Dimer and tetramer pressures at fixed phosphorus supply: limits and scaling

1. Model and conventions

Phosphorus vapour over InP contains the dimer P₂ and the tetramer P₄, linked by

P₄ ⇌ 2 P₂.

Let p₂ and p₄ be their partial pressures. The model rests on three premises: the gases are ideal, the reaction is in equilibrium, and all phosphorus counted in the supply is held in these two molecules. The equilibrium constant is written with the dimension of pressure:

K = p₂²/p₄.

The supply P counts atoms. It is the pressure the phosphorus atoms would exert if each were a free gas particle at the same temperature and volume:

P = 2p₂ + 4p₄.

P describes the gas at the crystal, after any exchange of phosphorus with the solid. It differs from the molecular pressure p₂ + p₄.

2. Dimensional analysis and solution

At a given temperature, P and K are the two parameters, and both are pressures. They form one dimensionless group, x = P/K. Hence p₂/K and p₄/K depend on x alone, and temperature enters through K.

Inserting p₄ = p₂²/K into the atom balance gives

4p₂²/K + 2p₂ − P = 0.

The positive root is

p₂ = (K/4)(s − 1), with s = √(1 + 4P/K).

Multiplying and dividing by s + 1 gives the equivalent form p₂ = P/(1 + s). The share of phosphorus atoms held in dimers is therefore

f = 2p₂/P = 2/(1 + s).

Since s grows with P/K, the share f falls from 1 towards 0 as P/K rises. Solving for the group gives a compact design rule:

P/K = (1 − f)/f².

3. Small supply: P ≪ K

The design rule can be written f = 1 − xf². Putting f = 1 on the right gives f ≈ 1 − x, and putting this result back gives the next term, 2x². Thus

p₂ = P/2 − P²/(2K) + P³/K² − …
p₄ = (P²/K)/4 − (P³/K²)/2 + …

Dimers hold most of the atoms. The dimer pressure is linear in supply, while the tetramer pressure is quadratic.

The error of the first two terms of p₂ can be bounded. From f = 1 − xf²,

f − (1 − x) = x(1 − f)(1 + f) < 2x²,

because 1 − f < x and 1 + f < 2. Multiplication by P/2 shows that the two-term dimer pressure is too low by less than P³/K².

4. Large supply: P ≫ K

Now take 2√x out of the root:

s = 2√x · √(1 + 1/(4x)) = 2√x + 1/(4√x) − …

This gives

p₂ = √(KP)/2 − K/4 + K√(K/P)/16 − …
p₄ = P/4 − √(KP)/4 + K/8 − …

Tetramers hold most of the atoms. Their pressure is linear in supply, and the dimer pressure follows a square root. Since √(1 + u) − 1 < u/2 for u > 0, the first two terms of p₂ are too low by less than K√(K/P)/16.

5. Regimes of K at fixed supply

For K ≫ P, the dimer pressure saturates at P/2, with leading correction −P²/(2K). For K ≪ P, it falls as √K, with leading correction −K/4. The tetramer pressure varies as 1/K in the first regime and saturates at P/4 in the second.

The local exponent joins these limits. At fixed K,

n = d ln p₂/d ln P = (1 + s)/(2s).

It runs from 1 at small supply to 1/2 at large supply. Its leading forms are 1 − P/K and 1/2 + √(K/P)/4. Because p₂ equals K times a function of P/K, its exponent in K at fixed P is 1 − n.

6. Where the crossovers lie

Three criteria give three markers:

• P = K: the leading laws P/2 and √(KP)/2 for p₂ intersect. The dimer share here is f = 2/(1 + √5) = 0.618.
• P = 2K: dimers and tetramers hold equal numbers of atoms, so 2p₂ = 4p₄ and p₂ = K/2.
• P = 6K: the partial pressures are equal, p₂ = p₄ = K, and f = 1/3.

The transition is broad. Taking f from 0.9 down to 0.1 requires P/K to rise from 0.123 to 90, a factor of 729.

P/K is varied along the horizontal axis, and the full solutions for p₂ and p₄ are plotted with the leading dimer laws P/2 and √(KP)/2, all divided by K, so that no other parameter enters. The dimer curve stays below both laws and bends gradually from one to the other around their intersection at P = K. The steeper tetramer curve overtakes it only at P = 6K.

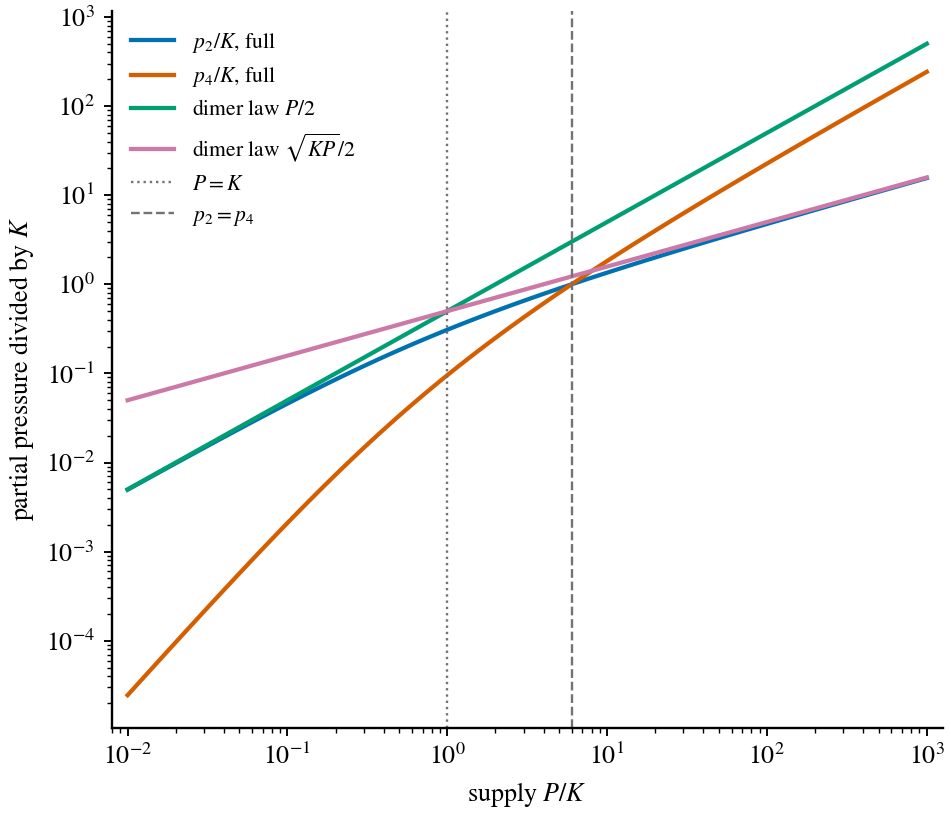

7. Numbers at 900 K

For a model phosphorus vapour at 900 K, take an assumed K = 1 Pa. The results below belong to this model. Five chosen supplies give:

P (Pa) | p₂ (Pa) | p₄ (Pa) | dimer share f | exponent n
0.1 | 0.0458 | 0.00210 | 0.916 | 0.923
1 | 0.309 | 0.0955 | 0.618 | 0.724
10 | 1.35 | 1.82 | 0.270 | 0.578
100 | 4.76 | 22.6 | 0.0951 | 0.525
1000 | 15.6 | 242 | 0.0311 | 0.508

At P = 0.1 Pa, the two-term small-supply formula gives p₂ = 0.04500 Pa, against 0.04580 Pa from the full solution. At P = 100 Pa, the two-term large-supply formula gives 4.750 Pa, against 4.756 Pa.

The atom balance also gives the supply needed for a target dimer pressure: P = 2p₂ + 4p₂²/K. Doubling p₂ multiplies the required supply by

2(1 + 4p₂/K)/(1 + 2p₂/K).

This factor runs from two in the dimer regime to four in the tetramer regime. Starting from P = 100 Pa, it is 3.81.

8. Regimes of temperature

Let the carrier's partial pressure and the ratio of phosphorus atoms to carrier molecules be fixed. Their product is P, so P stays fixed as temperature changes. With a constant positive dissociation enthalpy ΔH per mole of P₄, the van 't Hoff law gives

K(T) = K₀ exp[−(ΔH/R)(1/T − 1/T₀)],

where K₀ = K(T₀). Combining this with the exponent 1 − n gives an apparent enthalpy for the dimer pressure:

−R d ln p₂/d(1/T) = (1 − n)ΔH.

On the cold side, K ≪ P, this approaches ΔH/2, with leading correction −(ΔH/4)√(K/P). On the hot side, K ≫ P, its leading form is ΔH·P/K, which tends to zero as the dimer pressure saturates.

The temperature at which the dimer share equals f follows from K = f²P/(1 − f):

1/T = 1/T₀ − (R/ΔH) ln[f²P/((1 − f)K₀)],

provided the right side is positive. At f = 1/2 the logarithm becomes ln[P/(2K₀)].

For the model, take an assumed ΔH = 230 kJ/mol and P = 100 Pa. Equal atom shares occur at 1031 K. The dimer share is 0.1 at 903.1 K and 0.9 at 1151 K. At 900 K the apparent enthalpy is 109 kJ/mol, and heating by 10 K multiplies p₂ by 1.17.

9. Consequence for indium vapour over InP

Suppose the vapour is also in equilibrium with pure solid InP, taken at unit activity:

InP(s) ⇌ In(g) + ½ P₂(g).

At fixed temperature, the product p(In)·√p₂ is constant. The indium pressure therefore varies as p₂^(−1/2), and its local exponent in supply is −n/2. This tends to −1/2 for P ≪ K and to −1/4 for P ≫ K.

In the model at 900 K, raising P from 0.1 to 1 Pa multiplies p(In) by 0.385. Raising P from 100 to 1000 Pa, again tenfold, multiplies it by 0.553. The same relative increase in supply suppresses indium vapour less strongly once tetramers hold most of the phosphorus.